# A spring whose load depends on the spring

Hang a weight on a spring and it stretches until the pull of the spring equals the load. Make the weight four times heavier and the stretch is four times larger; make the spring four times stiffer and the stretch is a quarter.

Diamond at absolute zero carries a load too, with nothing hanging on it. Its atoms keep their quantum zero-point vibration, whose energy falls if the crystal expands and the vibrations slow down. This gives an outward pressure, and the lattice grows slightly beyond the size it would have with motionless nuclei.

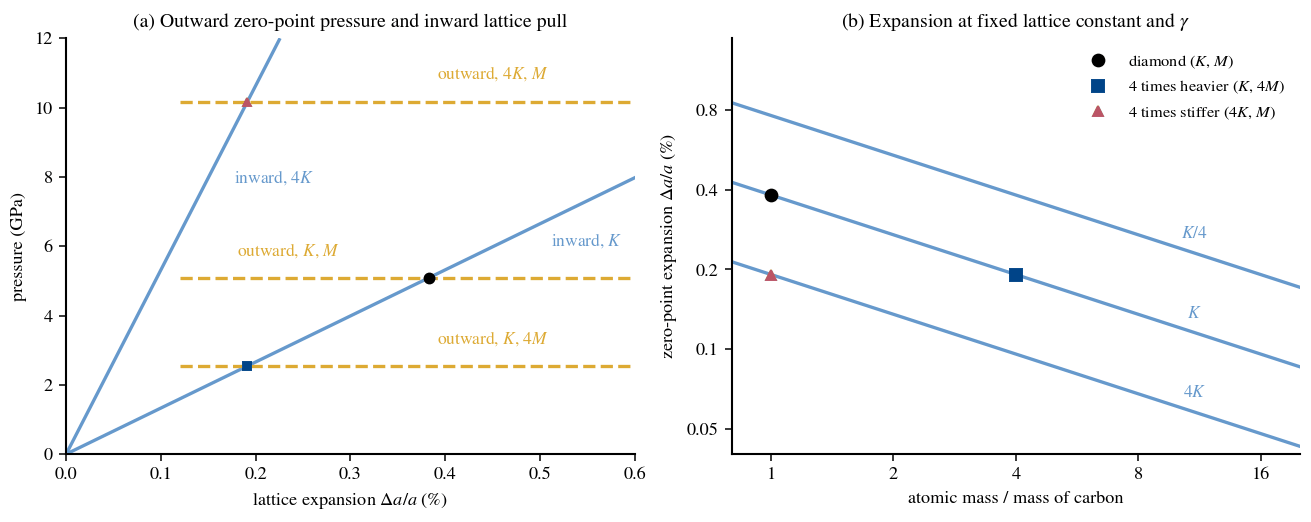

## What carries over, what changes

The balance carries over. In panel (a), the solid blue lines are Hooke's law for the lattice, and the dashed lines are the load. Each marker sits where the two are equal. The black circle is an estimate for diamond, using typical values for its vibrations; the other two markers are imagined crystals with the same lattice constant $a$, in which only the bond stiffness $K$ or the atomic mass $M$ has been changed.

Now test the stiffer crystal. Extend the middle dashed line to the left until it meets the steep blue line, at an expansion of about 0.1%. That is the hanging-spring answer: same load, four times the stiffness, a quarter of the stretch. But the red triangle lies higher up the steep line, at twice that expansion. Stiffer bonds vibrate faster, so the load has grown as well.

Vibration frequency, and with it the zero-point pressure, follows $\sqrt{K/M}$. Dividing this load by the stiffness gives

$$\frac{\Delta a}{a}\propto\frac{\sqrt{K/M}}{K}=\frac{1}{\sqrt{KM}}.$$

Mass therefore works the opposite way from the hanging weight: heavier atoms vibrate more slowly and push less. The blue square stands directly below the triangle. The two crystals expand equally, though one balances four times the pressure of the other.

## Use it on a new case

Only the product $KM$ counts, as long as $a$ and the relative sensitivity of the frequencies to volume stay fixed. So what should a crystal with bonds four times softer and atoms four times heavier do? In panel (b), go to mass 4 on the $K/4$ line and compare its height with the black circle.

Then try a real substitution: build diamond from carbon-13 instead of carbon-12. The electrons make the bonds, so $K$ is practically unchanged, and only the mass rises, by a factor of 13/12. The expansion is multiplied by

$$\sqrt{12/13}\approx0.96.$$

On the middle line of panel (b), this is a tiny step down to the right of the black circle. Read the circle's height and take 4% of it: the lattice constant should shrink by about 0.015%, or roughly 0.0005 Å out of 3.57 Å. At absolute zero, the diamond with the heavier nuclei is the smaller crystal, atom for atom.